\section*{End-spin exchange through a singlet mediator: a wrong gate estimate and its repair}

The electron spins at the ends of a row of four donors can be coupled through a closely spaced pair between them. The first calculation below is \textbf{wrong}. It drops a Zeeman gradient that is larger than the mediated coupling, and so predicts a swap of the end spins that does not take place.

\subsection*{The model}

Four P donors in Si sit at $x=-L/2,\,-d/2,\,d/2,\,L/2$ and are numbered 1 to 4. Each holds one electron with dimensionless spin $\mathbf S_i$, so that $S_i^z=\pm1/2$. The middle bond has exchange energy $J>0$ and each outer bond has $j$, with $0<j\ll J$. Positive exchange is antiferromagnetic: it favours the singlet.

On the row the magnetic field points along $z$ and has strength $B_0-Gx$. All four electrons have the same $g$ factor. The nuclear spins are taken as frozen and parallel, so their equal hyperfine shifts join the common Zeeman splitting $E_Z$. There is no relaxation or noise. The Hamiltonian is
\begin{equation}
H=J\,\mathbf S_2\cdot\mathbf S_3+E_Z S^z_{\mathrm{tot}}+H_j+H_G ,
\label{eq:H}
\end{equation}
with the outer bonds and the gradient contained in
\begin{equation}
\begin{aligned}
H_j&=j\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4),\\
H_G&=\frac{\Delta}{2}(S_1^z-S_4^z)+\frac{\delta}{2}(S_2^z-S_3^z).
\end{aligned}
\end{equation}
Here $\Delta=g\mu_BGL$ and $\delta=g\mu_BGd$ are the Zeeman differences across the end pair and the middle pair, and $\mu_B$ is the Bohr magneton. The total spin component $S^z_{\mathrm{tot}}$ commutes with $H$. The term in $E_Z$ is therefore a constant within each sector of fixed $S^z_{\mathrm{tot}}$ and cancels from the energy denominators below.

All parameters are assumed, and the results belong to this model: $J/h$ = 100 GHz, $j/h$ = 1 GHz, $L$ = 40 nm, $d$ = 8 nm, $g$ = 2 and $G$ = 0.05 mT/nm. The field differs by 2 mT between the ends, giving $\Delta/h$ = 56.0 MHz and $\delta/h$ = 11.2 MHz.

Let $|s\rangle$ be the singlet of the middle pair. The row starts in $|i\rangle=|{\uparrow},s,{\downarrow}\rangle$. We want the probability $P(t)$ of finding it in the swapped state $|f\rangle=|{\downarrow},s,{\uparrow}\rangle$ after a time $t$.

\subsection*{The attempt (wrong)}

\textbf{Step 1.} Both Zeeman differences are less than a tenth of the weaker bond $j$, so discard the gradient:
\begin{equation}
\Delta,\ \delta\ll j\ll J\quad\Longrightarrow\quad H_G\to0 .
\label{eq:slip}
\end{equation}

\textbf{Step 2.} The middle singlet has energy $-3J/4$, and its three triplets lie higher by $J$. Define $\mathbf T=\mathbf S_2+\mathbf S_3$, $\mathbf D=\mathbf S_2-\mathbf S_3$ and $\mathbf K=\mathbf S_1-\mathbf S_4$. Then
\begin{equation}
H_j=\frac j2(\mathbf S_1+\mathbf S_4)\cdot\mathbf T+\frac j2\,\mathbf K\cdot\mathbf D .
\end{equation}
The operator $\mathbf T$ annihilates the singlet. The three components of $\mathbf D$ turn it into three orthonormal triplets, so $\langle s|D_a|s\rangle=0$ and $\langle s|D_aD_b|s\rangle=\delta_{ab}$, the Kronecker symbol.

Let $\Pi$ project onto the four states with a middle singlet. For a perturbation $V$ that is small compared with $J$ and conserves $S^z_{\mathrm{tot}}$, degenerate perturbation theory to second order gives
\begin{equation}
H_{\mathrm{eff}}=\Pi V\Pi-\frac1J\,\Pi V(1-\Pi)V\Pi .
\label{eq:pt}
\end{equation}
With $V=H_j$ the first term vanishes. Using $\mathbf K^2=3/2-2\,\mathbf S_1\cdot\mathbf S_4$ in the second,
\begin{equation}
H_{\mathrm{eff}}=-\frac{j^2}{4J}\mathbf K^2
=J_{\mathrm{eff}}\,\mathbf S_1\cdot\mathbf S_4-\frac{3j^2}{8J},
\qquad J_{\mathrm{eff}}=\frac{j^2}{2J}.
\label{eq:Jeff}
\end{equation}
The coupling is antiferromagnetic, with $J_{\mathrm{eff}}/h$ = 5 MHz.

\textbf{Step 3.} In this Hamiltonian $|i\rangle$ and $|f\rangle$ have equal energies and are joined by the matrix element $J_{\mathrm{eff}}/2$. Hence
\begin{equation}
P(t)=\sin^2\frac{J_{\mathrm{eff}}\,t}{2\hbar}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The attempt concludes that the spins swap with probability 1 at $t_{\mathrm{sw}}=\pi\hbar/J_{\mathrm{eff}}$ = 100 ns.

\subsection*{The symptom}

The predicted swap violates energy conservation. Each middle spin has zero mean in the singlet, so the full Hamiltonian \eqref{eq:H} gives
\begin{equation}
\langle i|H|i\rangle=-\frac{3J}{4}+\frac{\Delta}{2},
\qquad
\langle f|H|f\rangle=-\frac{3J}{4}-\frac{\Delta}{2}.
\end{equation}
A time-independent Hamiltonian conserves the mean energy, so $|i\rangle$ cannot evolve completely into $|f\rangle$ unless $\Delta=0$. The mismatch is 11.2 times the coupling that is supposed to drive the swap.

A direct calculation confirms the failure. The sector $S^z_{\mathrm{tot}}=0$ contains six states. Diagonalising \eqref{eq:H} numerically in this sector and propagating $|i\rangle$ gives $P(t_{\mathrm{sw}})$ = 0.725\,\%. The two lowest levels of the sector are split by 56.1 MHz, where the attempt expects 5 MHz. That splitting lies within one percent of $\Delta/h$, which points to the discarded term.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:slip}. Its inequalities are true, but the conclusion does not follow. Being small compared with $J$ allows $H_G$ to be treated as a perturbation; it does not allow it to be dropped.

Within the singlet subspace, $H_j$ has no first-order effect and acts through $j^2/(2J)$. The gradient acts on the end spins in first order. The scale against which $\Delta$ must be judged is therefore $J_{\mathrm{eff}}$, which is smaller than $j$ by a factor of 200. In this row the ordering is $J_{\mathrm{eff}}<\Delta<j<J$.

\subsection*{The mended derivation}

Assume $j,|\Delta|,|\delta|\ll J$, with no condition on $\Delta/J_{\mathrm{eff}}$, and keep the whole perturbation:
\begin{equation}
V=H_j+H_G=\frac j2(\mathbf S_1+\mathbf S_4)\cdot\mathbf T
+\frac{\Delta}{2}K_z+\frac12\,(j\mathbf K+\delta\,\hat{\mathbf z})\cdot\mathbf D .
\end{equation}
The first term again annihilates the singlet. The second leaves the middle pair untouched and contributes in first order. The third excites the triplets and contributes in second order. Equation~\eqref{eq:pt} becomes
\begin{equation}
H_{\mathrm{eff}}=\frac{\Delta}{2}K_z-\frac{1}{4J}\,(j\mathbf K+\delta\,\hat{\mathbf z})^2 .
\end{equation}
Expanding the square and omitting the constant $-3j^2/(8J)-\delta^2/(4J)$ gives
\begin{equation}
H_{\mathrm{eff}}=J_{\mathrm{eff}}\,\mathbf S_1\cdot\mathbf S_4+\frac{\Delta_*}{2}(S_1^z-S_4^z),
\qquad \Delta_*=\Delta-\frac{j\delta}{J}.
\label{eq:mended}
\end{equation}
The coupling $J_{\mathrm{eff}}=j^2/(2J)$ of Eq.~\eqref{eq:Jeff} survives. What the attempt lost is the detuning, $\Delta_*/h$ = 55.9 MHz. Its part $-j\delta/J$ arises because the gradient polarises the middle spins oppositely, and the outer bonds pass this polarisation to the ends.

In the basis $|i\rangle,|f\rangle$, Eq.~\eqref{eq:mended} reads
\begin{equation}
H_{\mathrm{eff}}=-\frac{J_{\mathrm{eff}}}{4}+M,
\qquad
M=\frac12\begin{pmatrix}\Delta_*&J_{\mathrm{eff}}\\ J_{\mathrm{eff}}&-\Delta_*\end{pmatrix}.
\end{equation}
Define the energy $\Omega=(J_{\mathrm{eff}}^2+\Delta_*^2)^{1/2}$. Since $M^2=\Omega^2/4$, the propagator is, up to an overall phase, $\cos(\Omega t/2\hbar)-i(2M/\Omega)\sin(\Omega t/2\hbar)$. The squared modulus of its off-diagonal element is
\begin{equation}
P(t)=P_{\max}\sin^2\frac{\Omega t}{2\hbar},
\qquad
P_{\max}=\frac{J_{\mathrm{eff}}^2}{J_{\mathrm{eff}}^2+\Delta_*^2}.
\label{eq:right}
\end{equation}
This reduces to Eq.~\eqref{eq:wrong} when $\Delta_*=0$. For $|\Delta_*|\gg J_{\mathrm{eff}}$ the transfer is blocked: its peak falls as $(J_{\mathrm{eff}}/\Delta_*)^2$, and the oscillation frequency $\Omega/h$ approaches $|\Delta_*|/h$.

\subsection*{The size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
Calculation & Level splitting$/h$ (MHz) & $P(t_{\mathrm{sw}})$ (\%)\\
\hline
Attempt (wrong) & 5 & 100\\
Mended, Eq.~\eqref{eq:right} & 56.1 & 0.704\\
Six-state diagonalisation & 56.1 & 0.725\\
\hline
\end{tabular}
\end{center}

The attempt overstates the transfer of Eq.~\eqref{eq:right} by a factor of 142 and understates the oscillation frequency by a factor of 11.2. The mended second-order probability differs from the six-state value by 2.9\,\% of that value. Retiming the gate does not restore the swap: the peak of Eq.~\eqref{eq:right}, first reached at $\pi\hbar/\Omega$ = 8.91 ns, is 0.794\,\%.

The longitudinal part of the coupling remains. The two parallel end-spin states have energies $J_{\mathrm{eff}}/4\pm E_Z$, and the other two have $-J_{\mathrm{eff}}/4\pm\Omega/2$. The sum of the first pair exceeds that of the second by $J_{\mathrm{eff}}$ for any $\Delta_*$. In the blocked regime, flipping one end spin thus shifts the resonance of the other by $J_{\mathrm{eff}}/h$.

Equation~\eqref{eq:right} also sets the design rule for a swap. A peak transfer of at least $1-\varepsilon$ requires
\begin{equation}
|\Delta_*|\le\frac{j^2}{2J}\sqrt{\frac{\varepsilon}{1-\varepsilon}} .
\end{equation}
For $\varepsilon$ = 0.01, the model row tolerates $|\Delta_*|/h$ up to 0.503 MHz. The gradient must fall by a factor of 111, to an end-to-end field difference of 0.0180 mT. Any further static term $(A/2)K_z$ with $|A|\ll J$, such as the hyperfine energy of antiparallel end nuclei, adds $A$ to $\Delta_*$ and counts against the same limit.

The gradient $G$ is varied in the figure at fixed $J$, $j$, $L$, $d$ and $g$, with no such extra term, to compare the attempt's complete swap with the peak $P_{\max}$ of Eq.~\eqref{eq:right} and its value at $t_{\mathrm{sw}}$ = 100 ns. The peak stays within 0.01 of unity up to the design limit of 4.50 × 10⁻⁴ mT/nm and falls to one half at 0.00447 mT/nm, where $\Delta_*=J_{\mathrm{eff}}$; $P(t_{\mathrm{sw}})$ falls sooner because the detuning also speeds up the oscillation. The model row, at 0.05 mT/nm, lies deep in the blocked regime.

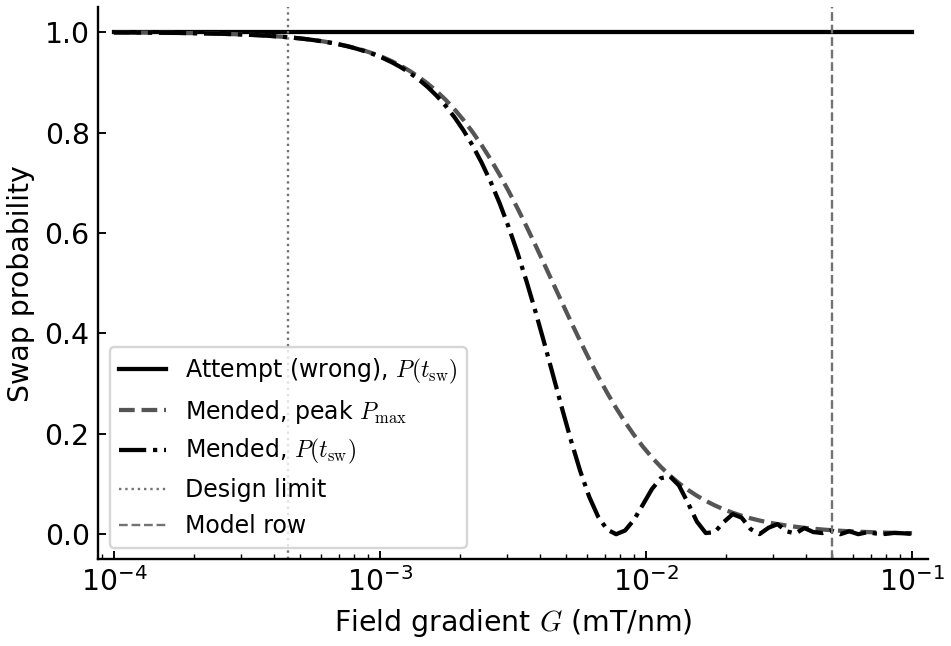

